# Line width as lifetime plus pure dephasing, and the bound $T_2\le 2T_1$

## Setting and statement

**The Hamiltonian.** A spin with finitely many levels $|n\rangle$ of energy $\hbar\omega_n$ is coupled to a bath:

$$H=H_S+H_B+H_1,\qquad H_1=\hbar V=\hbar\sum_{m,n}|m\rangle\langle n|\otimes V_{mn}.$$

The bath operators $V_{mn}=V_{nm}^\dagger$ have the dimension of an angular frequency. We write $\omega_{mn}=\omega_m-\omega_n$, $X(t)=e^{iH_Bt/\hbar}Xe^{-iH_Bt/\hbar}$ and $\langle X\rangle=\mathrm{Tr}(\rho_BX)$. The spin density matrix is $\rho$, and a tilde marks the interaction picture, $\tilde\rho_{mn}=e^{i\omega_{mn}t}\rho_{mn}$. For a classical noise source the $V_{mn}(t)$ are stationary random functions and the brackets average over their realisations.

**The three premises.**

1. *Stationary bath.* The initial state is $\rho(0)\otimes\rho_B$, with $[H_B,\rho_B]=0$. Any mean coupling is included in $H_S$, so that $\langle V_{mn}\rangle=0$.
2. *Weak coupling and short memory.* The correlation functions $C(t)$ of the $V_{mn}$ decay within a time $\tau_c$, and $\int|t\,C(t)|\,dt$ is finite. The root-mean-square coupling $v$ obeys $v\tau_c\ll1$. Rates are kept to second order in $V$.
3. *Isolated, non-degenerate transition.* All level spacings, and all differences $|\omega_{ab}-\omega_{cd}|$ with $(c,d)\ne(a,b)$, are much larger than the relaxation rates and the bath-induced shifts.

**The spectral convention.** For a bath operator $X$ define the two-sided spectrum

$$J_X(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}\langle X^\dagger(t)X(0)\rangle\,dt=2\,\mathrm{Re}\int_0^\infty e^{i\omega t}\langle X^\dagger(t)X(0)\rangle\,dt. \tag{1}$$

The second form follows because stationarity turns $t\to-t$ into complex conjugation. Let $|\mu\rangle$ be the common eigenstates of $H_B$ and $\rho_B$, with energies $\hbar\epsilon_\mu$ and weights $w_\mu$. Then, with sums standing for integrals over a continuum,

$$J_X(\omega)=2\pi\sum_{\mu,\nu}w_\mu\,|\langle\nu|X|\mu\rangle|^2\,\delta(\omega+\epsilon_\mu-\epsilon_\nu)\ge0. \tag{2}$$

Positive $\omega$ thus means energy given to the bath. For classical noise the Wiener–Khinchin theorem gives the same sign.

**What is to be shown.** Define

$$W_{a\to n}=J_{V_{na}}(\omega_{an}),\qquad \Gamma_a=\sum_{n\ne a}W_{a\to n},\qquad \Delta=V_{aa}-V_{bb}.$$

These will turn out to be the transition rates, the total rate out of $a$, and the fluctuation of the transition frequency. The coherence $\rho_{ab}$ decays as $e^{-t/T_2}$, with

$$\boxed{\frac1{T_2}=\frac{\Gamma_a+\Gamma_b}{2}+\frac1{T_\varphi}},\qquad \frac1{T_\varphi}=\mathrm{Re}\int_0^\infty\langle\Delta(t)\Delta(0)\rangle\,dt=\frac{J_\Delta(0)}{2}\ge0. \tag{3}$$

**Why this is a line width.** Take the line shape to be the real part of the one-sided Fourier transform of the free decay. At an angular detuning $\delta$ from the line centre it is

$$\mathrm{Re}\int_0^\infty e^{i\delta t-t/T_2}\,dt=\frac{T_2}{1+\delta^2T_2^2}.$$

The full width at half maximum is $2/T_2$ in angular frequency and $1/(\pi T_2)$ in ordinary frequency. The two parts of (3) therefore add in the width.

## First derivation: the Redfield tensor

**Where the double commutator comes from.** The joint state $\tilde\chi$ of spin and bath obeys $d\tilde\chi/dt=-i[\tilde V(t),\tilde\chi]$, where

$$\tilde V(t)=\sum_{m,n}e^{i\omega_{mn}t}|m\rangle\langle n|\otimes V_{mn}(t).$$

Integrate once, insert the result on the right, and trace over the bath. The first-order term vanishes by premise 1, leaving

$$\frac{d\tilde\rho}{dt}=-\int_0^t d\tau\,\mathrm{Tr}_B\big[\tilde V(t),[\tilde V(t-\tau),\tilde\chi(t-\tau)]\big].$$

The right side already contains $V$ twice. Under premise 2 we replace $\tilde\chi(t-\tau)$ by $\tilde\rho(t)\otimes\rho_B$ and, for $t\gg\tau_c$, extend the integral to infinity:

$$\frac{d\tilde\rho}{dt}=-\int_0^\infty d\tau\,\mathrm{Tr}_B\big[\tilde V(t),[\tilde V(t-\tau),\tilde\rho(t)\otimes\rho_B]\big]. \tag{4}$$

**The four terms, with their indices.** Introduce

$$G_{mn,pq}(\omega)=\int_0^\infty e^{i\omega\tau}\langle V_{mn}(\tau)V_{pq}(0)\rangle\,d\tau.$$

Two terms of (4) have one coupling on each side of the density matrix and carry a plus sign. The $ab$ element of the first, $\tilde V(t-\tau)\,\tilde\rho\rho_B\,\tilde V(t)$, has the bath trace

$$\sum_{c,d}e^{i\omega_{ac}(t-\tau)}e^{i\omega_{db}t}\,\langle V_{db}(\tau)V_{ac}(0)\rangle\,\tilde\rho_{cd},$$

where cyclicity of the trace has fixed the order of the bath operators. Its integral over $\tau$ produces $G_{db,ac}(\omega_{ca})$. The term $\tilde V(t)\tilde V(t-\tau)\,\tilde\rho\rho_B$ carries a minus sign and gives

$$\sum_{n,c}e^{i\omega_{an}t}e^{i\omega_{nc}(t-\tau)}\,\langle V_{an}(\tau)V_{nc}(0)\rangle\,\tilde\rho_{cb},$$

which produces $G_{an,nc}(\omega_{cn})$. The other two terms are the Hermitian conjugates of these. Together,

$$\frac{d\tilde\rho_{ab}}{dt}=\sum_{c,d}e^{i(\omega_{ab}-\omega_{cd})t}R_{ab,cd}\,\tilde\rho_{cd},$$

$$R_{ab,cd}=G_{db,ac}(\omega_{ca})+G_{ca,bd}(\omega_{db})^*-\delta_{bd}\sum_nG_{an,nc}(\omega_{cn})-\delta_{ac}\sum_nG_{bn,nd}(\omega_{dn})^*. \tag{5}$$

**What isolation does.** A term with $\omega_{cd}\ne\omega_{ab}$ oscillates, and its time integral is of order $|R_{ab,cd}|/|\omega_{ab}-\omega_{cd}|$. Premise 3 lets us drop it; this is the secular approximation. The dropped terms include the coupling of $\rho_{ab}$ to $\rho_{ba}$, which oscillates at $2\omega_{ab}$. What remains is

$$\frac{d\tilde\rho_{ab}}{dt}=R_{ab,ab}\,\tilde\rho_{ab}.$$

Hence $1/T_2=-\mathrm{Re}\,R_{ab,ab}$, and the line lies at $\omega_{ab}-\mathrm{Im}\,R_{ab,ab}$.

**Why the $W$ are transition rates.** For $n\ne a$, equations (5) and (1) give

$$R_{nn,aa}=2\,\mathrm{Re}\,G_{an,na}(\omega_{an})=W_{a\to n}.$$

In $R_{aa,aa}$ the first two terms of (5) cancel the $n=a$ members of the sums, so $R_{aa,aa}=-\Gamma_a$. The populations $P_n=\rho_{nn}$ obey

$$\frac{dP_a}{dt}=-\Gamma_aP_a+\sum_{n\ne a}W_{n\to a}P_n. \tag{6}$$

The diagonal couplings $V_{nn}$ have dropped out of this equation.

**For a coherence the cancellation is incomplete.** Setting $c=a$ and $d=b$ in (5) gives

$$R_{ab,ab}=G_{bb,aa}(0)+G_{aa,bb}(0)^*-\sum_nG_{an,na}(\omega_{an})-\sum_nG_{bn,nb}(\omega_{bn})^*.$$

The members with $n\ne a$ in the first sum have real parts $W_{a\to n}/2$ and add to $\Gamma_a/2$. Those with $n\ne b$ in the second add to $\Gamma_b/2$. Four terms at zero frequency are left:

$$-\mathrm{Re}\,R_{ab,ab}=\frac{\Gamma_a+\Gamma_b}{2}+\mathrm{Re}\big[G_{aa,aa}+G_{bb,bb}-G_{aa,bb}-G_{bb,aa}\big]_{\omega=0}.$$

Since $G$ is linear in each of its two operators, the bracket equals $\int_0^\infty\langle\Delta(\tau)\Delta(0)\rangle\,d\tau$. Its real part is $J_\Delta(0)/2$ by (1) and is non-negative by (2). This proves (3). The cross terms ensure that a fluctuation which moves both levels equally contributes nothing to $1/T_\varphi$.

## Second derivation: unitarity and an overlap

**The coherence as a scalar product.** This route uses no master equation. Let $U(t)$ be the interaction-picture propagator of spin and bath. Its blocks $K_{mn}=\langle m|U(t)|n\rangle$ are bath operators. For the initial product state,

$$\tilde\rho_{ab}(t)=\sum_{c,d}\langle K_{bd}^\dagger K_{ac}\rangle\,\rho_{cd}(0). \tag{7}$$

The coefficient that carries $\rho_{ab}$ into itself is

$$F(t)=\langle K_{bb}^\dagger K_{aa}\rangle.$$

The form $\langle X^\dagger Y\rangle$ is a positive semidefinite scalar product, and we write $\|X\|^2=\langle X^\dagger X\rangle$. Thus $F$ is the overlap of two bath evolutions, one with the spin found again in $a$ and one with the spin found again in $b$.

**Unitarity fixes the lengths.** By (7), $\|K_{na}\|^2$ is the probability of finding in $n$ a spin prepared in $a$. Call the probability of finding it in $a$ again $Q_a=\|K_{aa}\|^2$. The $aa$ block of $U^\dagger U=1$ gives

$$1-Q_a=\sum_{n\ne a}\|K_{na}\|^2.$$

**The split appears before any expansion.** Expand the squared distance between the two evolutions:

$$\|K_{aa}-K_{bb}\|^2=Q_a+Q_b-2\,\mathrm{Re}\,F.$$

Rearranging and using unitarity gives

$$1-\mathrm{Re}\,F=\frac12\sum_{n\ne a}\|K_{na}\|^2+\frac12\sum_{n\ne b}\|K_{nb}\|^2+\frac12\|K_{aa}-K_{bb}\|^2. \tag{8}$$

This holds at any time and any coupling strength. The overlap falls because the spin leaves $a$, because it leaves $b$, or because the bath evolves differently in the two cases. Each factor $\tfrac12$ comes from the 2 in front of $\mathrm{Re}\,F$. Probabilities of arrival in $a$ or $b$ from a third level do not enter.

**First-order amplitudes suffice.** Every term on the right of (8) is the square of a quantity that vanishes at $V=0$. Its second-order value therefore follows from $U=1-i\int_0^t\tilde V(t')\,dt'$:

$$K_{na}=-i\int_0^te^{-i\omega_{an}t'}V_{na}(t')\,dt'\quad(n\ne a),\qquad K_{aa}-K_{bb}=-i\int_0^t\Delta(t')\,dt'.$$

The second integral has no oscillating factor, because a diagonal coupling leaves the spin energy unchanged. This selects zero frequency for pure dephasing.

**Why the squares grow linearly.** Both integrals have the same form. In the double integral for the squared norm, stationarity makes the integrand a function of $s=t'-t''$, and each value of $s$ has the weight $t-|s|$:

$$\Big\|\int_0^te^{-i\omega t'}X(t')\,dt'\Big\|^2=\int_{-t}^{t}(t-|s|)\,e^{i\omega s}C(s)\,ds,\qquad C(s)=\langle X^\dagger(s)X(0)\rangle.$$

The right side equals

$$t\,J_X(\omega)-\int_{-\infty}^\infty\min(|s|,t)\,e^{i\omega s}C(s)\,ds.$$

The last integral is bounded by $\int|s\,C(s)|\,ds$, which is finite by premise 2 and independent of $t$. For $t\gg\tau_c$ we keep the growing part:

$$\|K_{na}\|^2=t\,W_{a\to n},\qquad \|K_{aa}-K_{bb}\|^2=t\,J_\Delta(0).$$

The first relation identifies $W_{a\to n}$ as a probability per unit time. The second shows that $J_\Delta(0)\ge0$ without use of (2), since it is the growth rate of a squared norm.

**From the real part to the modulus.** Because $\langle V_{mn}\rangle=0$, $F$ has no first-order term. Its imaginary part is of second order and changes $|F|$ at fourth order. To second order, (8) therefore gives

$$|F(t)|=1-t\left[\frac{\Gamma_a+\Gamma_b}{2}+\frac{J_\Delta(0)}{2}\right]. \tag{9}$$

**From one step to an exponential.** Choose a step $t$ that is long compared with $\tau_c$ and short compared with the inverse rates. Such a step exists because the rates are at most of order $v^2\tau_c\ll1/\tau_c$. Assume that the joint state can be replaced by $\rho\otimes\rho_B$ at the start of each step.

For a step beginning at $t_0$, stationarity leaves the coefficients in (7) unchanged apart from a factor $e^{i(\omega_{ab}-\omega_{cd})t_0}$. By premise 3 these factors rotate many times while $\tilde\rho$ changes little. Averaging over $t_0$ removes all terms with $(c,d)\ne(a,b)$.

Each step then multiplies $\tilde\rho_{ab}$ by $F$. Call the bracket in (9) $1/T_2$. After $N$ steps the modulus has been multiplied by $(1-t/T_2)^N$, which tends to $e^{-Nt/T_2}$ as $t/T_2\to0$ at fixed $Nt/T_2$. This proves (3) again. The same steps, with the transition probabilities $tW_{a\to n}$, give the rate equation (6).

## The bound

**Two levels.** Here $\Gamma_a=W_{a\to b}$ and $\Gamma_b=W_{b\to a}$. With $P_a+P_b=1$, equation (6) becomes

$$\frac{d}{dt}(P_a-P_b)=-(\Gamma_a+\Gamma_b)(P_a-P_b)+\Gamma_b-\Gamma_a.$$

The population difference relaxes at the rate $1/T_1=\Gamma_a+\Gamma_b$, so

$$\frac1{T_2}=\frac1{2T_1}+\frac1{T_\varphi},\qquad T_2\le2T_1. \tag{10}$$

Equality holds if and only if $J_\Delta(0)=0$. No relation between the upward and downward rates has been used.

**The bound without the expansion.** The Cauchy–Schwarz inequality for the scalar product of the second route gives

$$|F|\le\sqrt{Q_aQ_b}\le\tfrac12(Q_a+Q_b) \tag{11}$$

at any coupling strength. Suppose that, in a limit of vanishing bath memory, a two-level rate equation and the law $|F|=e^{-t/T_2}$ both hold from $t=0$ on. The sum $Q_a+Q_b$ is the trace of the population propagator, whose eigenvalues are 1 and $e^{-t/T_1}$. Hence

$$e^{-t/T_2}\le\tfrac12\left(1+e^{-t/T_1}\right).$$

Both sides equal 1 at $t=0$. Comparing their initial slopes gives $1/T_2\ge1/(2T_1)$.

**With more levels, $T_1$ has to be specified.** Equation (6) then has several decay rates. Assume that nonzero rates connect all levels and obey detailed balance, $p_mW_{m\to n}=p_nW_{n\to m}$, with equilibrium populations $p_n>0$. Writing $P_n=p_n(1+f_n)$ gives

$$\frac{df_n}{dt}=\sum_{m\ne n}W_{n\to m}(f_m-f_n).$$

This operator is self-adjoint with the weights $p_n$. By the Rayleigh–Ritz principle the smallest nonzero decay rate $\lambda_1$ obeys, for any non-constant real $f$,

$$\lambda_1\le\frac{\tfrac12\sum_{m\ne n}p_nW_{n\to m}(f_m-f_n)^2}{\sum_np_nf_n^2-\left(\sum_np_nf_n\right)^2}.$$

Take $f=1$ on level $a$ and $f=0$ elsewhere. The numerator is $p_a\Gamma_a$ and the denominator is $p_a(1-p_a)$, so $\Gamma_a\ge\lambda_1(1-p_a)$. Adding the same inequality for $b$ and using (3),

$$\frac1{T_2}\ge\frac{\lambda_1}{2}\,(2-p_a-p_b)\ge\frac{\lambda_1}{2}. \tag{12}$$

The bound $T_2\le2T_1$ thus carries over when $T_1$ means the longest population relaxation time, $1/\lambda_1$.

## Three levels: the $m_s=0$ to $-1$ line of a model NV centre

**The levels.** Model a nitrogen-vacancy (NV) centre in diamond as a spin 1, with dimensionless spin operators and a field along its axis:

$$H_S=hD\,S_z^2+g\mu_BB\,S_z.$$

Take the assumed values $D=$ 3 GHz and $g=$ 2, in a field of 20 mT. All numbers below belong to this model. The transitions $0\leftrightarrow-1$, $0\leftrightarrow+1$ and $-1\leftrightarrow+1$ lie at 2.44 GHz, 3.56 GHz and 1.12 GHz.

**The noise.** Let

$$V=b_xS_x+b_yS_y+b_zS_z+d\,S_z^2+e_1(S_x^2-S_y^2)+e_2(S_xS_y+S_yS_x).$$

The six amplitudes are independent, real, classical noises of zero mean. Their spectra are taken as flat from zero to beyond the highest transition frequency. The assumed levels are $J_\perp=$ 100 s⁻¹ for each of $b_x$ and $b_y$, $J_e=$ 200 s⁻¹ for each of $e_1$ and $e_2$, $J_z=$ 60 s⁻¹ for $b_z$, and $J_d=$ 40 s⁻¹ for $d$.

**The rates.** Between $0$ and $\pm1$, each of $S_x$ and $S_y$ has a squared matrix element $\tfrac12$. Between $+1$ and $-1$, each of the last two operators in $V$ has a squared matrix element 1. Upward and downward rates are equal:

$$\Omega\equiv W_{0\leftrightarrow\pm1}=J_\perp,\qquad \gamma\equiv W_{+1\leftrightarrow-1}=2J_e.$$

Equation (6) separates into two modes,

$$\frac{dP_0}{dt}=-3\Omega\left(P_0-\tfrac13\right),\qquad \frac{d}{dt}(P_{+1}-P_{-1})=-(\Omega+2\gamma)(P_{+1}-P_{-1}).$$

We define $T_1=1/(3\Omega)$ and $T_1'=1/(\Omega+2\gamma)$.

**The third level broadens the line.** The rates out of the two levels are $\Gamma_0=2\Omega$ and $\Gamma_{-1}=\Omega+\gamma$. The frequency fluctuation is $\Delta=V_{00}-V_{-1,-1}=b_z-d$. Equation (3) gives

$$\frac1{T_2}=\frac{3\Omega+\gamma}{2}+\frac{J_z+J_d}{2}=\frac1{2T_1}+\frac\gamma2+\frac1{T_\varphi}. \tag{13}$$

| Quantity | Formula | Model value |
|---|---|---|
| Relaxation time of $P_0$ | $T_1=1/(3\Omega)$ | 3.33 ms |
| Relaxation time of $P_{+1}-P_{-1}$ | $T_1'=1/(\Omega+2\gamma)$ | 1.11 ms |
| Lifetime part of $1/T_2$ | $(3\Omega+\gamma)/2$ | 350 s⁻¹ |
| Pure dephasing rate | $(J_z+J_d)/2$ | 50 s⁻¹ |
| Coherence time | $T_2$ | 2.50 ms |
| Coherence time without pure dephasing | $2/(3\Omega+\gamma)$ | 2.86 ms |
| Full width at half maximum | $1/(\pi T_2)$ | 127 Hz |

The nearest other transition is 1.12 GHz away. In angular frequency this is 7.8 × 10⁶ times the fastest population decay rate, so premise 3 is met.

**Reading the result.** For $\gamma>0$, $T_2$ stays below $2T_1$, here 6.67 ms, even without pure dephasing. The difference $1/T_2-1/(2T_1)$ is 250 s⁻¹. Of this, 200 s⁻¹ is lifetime broadening by the jump $-1\to+1$, which the two-level formula (10) would count as pure dephasing.

The faster population mode supplies no such bound. By (13), $T_2>2T_1'$ whenever $\gamma>2\Omega+2/T_\varphi$, and the model satisfies this condition: $2T_1'$ is 2.22 ms. Equation (12), with $p_n=\tfrac13$ and $\lambda_1=3\Omega$, requires $T_2\le3/(2\lambda_1)$, which is 5 ms and is obeyed.

Which population time limits $T_2$ as the rate $\gamma$ changes? The plot shows $T_2$ from (13) against $\gamma$ at fixed $\Omega=$ 100 s⁻¹, with $1/T_\varphi=$ 50 s⁻¹ and without pure dephasing, beside $2T_1$, $2T_1'$ and the bound $3/(2\lambda_1)$, where $\lambda_1$ is the smaller of $3\Omega$ and $\Omega+2\gamma$. With pure dephasing, $T_2$ exceeds $2T_1'$ above $\gamma=$ 300 s⁻¹, but neither $T_2$ curve rises above $2T_1$ or the bound, which the curve without pure dephasing touches at $\gamma=\Omega$.

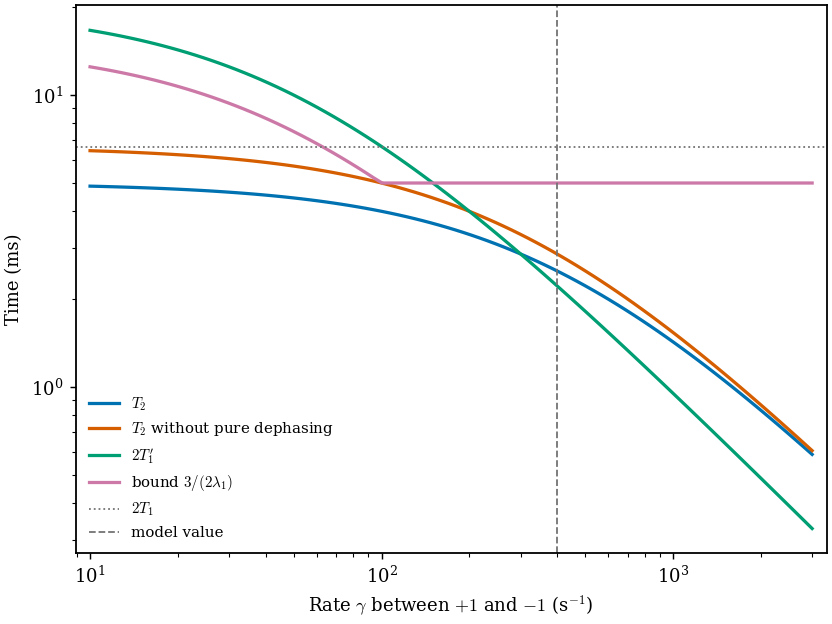

## What each route assumes

**The Redfield route.** Premise 1 removes the first-order term and makes the correlations depend on the time difference. Premise 2 enters at the start, in the factorised, time-local equation (4). Premise 3 then reduces the tensor to one element for the chosen coherence. The sign of $1/T_\varphi$ requires a separate argument, equation (2). In return, (5) supplies the line shift and the couplings between different coherences.

**The overlap route.** Equations (8) and (11) need an initial product state and unitary evolution, and nothing else. Each contribution is non-negative because it is a squared norm. Stationarity and premise 2 enter afterwards, to turn the norms into rates. The exponential law needs two further steps: the return to a product state after each interval, which takes the place of the factorisation in (4), and the phase average, which takes the place of the secular approximation.

**What neither route needs.** Neither uses a thermal bath state, a high temperature, a particular shape of spectrum, or independence of the fluctuations of different matrix elements. Detailed balance enters in the many-level bound (12) and is not required for (3) or (10).

**Why both need isolation.** Take two levels with Pauli matrices $\sigma_i$, $H_S=\hbar\omega_0\sigma_z/2$ with $\omega_0\ge0$, and $V=b(t)\sigma_x/2$, where $b$ is white noise of spectrum $J_b$. Without the secular approximation, (4) becomes

$$\frac{d\rho}{dt}=-\frac{i\omega_0}{2}[\sigma_z,\rho]-\frac{J_b}{8}\big[\sigma_x,[\sigma_x,\rho]\big].$$

For $M_i=\mathrm{Tr}(\rho\sigma_i)$ and $1/T_1=J_b/2$ this reads

$$\dot M_x=-\omega_0M_y,\qquad \dot M_y=\omega_0M_x-\frac{M_y}{T_1},\qquad \dot M_z=-\frac{M_z}{T_1}.$$

The transverse modes vary as $e^{st}$, with

$$s=-\frac1{2T_1}\pm\sqrt{\frac1{4T_1^2}-\omega_0^2}.$$

For $\omega_0>1/(2T_1)$ both decay at the rate $1/(2T_1)$, as (10) gives for $\Delta=0$. For $\omega_0<1/(2T_1)$ one mode decays more slowly than this, and at $\omega_0=0$ the component $M_x$ is conserved. In that case

$$\rho_{ab}(t)=\tfrac12\left(1+e^{-t/T_1}\right)\rho_{ab}(0)+\tfrac12\left(1-e^{-t/T_1}\right)\rho_{ba}(0).$$

The first coefficient is $F$, and it satisfies (11) with equality. The second feeds $\rho_{ba}$ into $\rho_{ab}$. Premise 3 removes this feeding and so gives the coherence the single decay time $T_2$ to which (3) and (10) refer.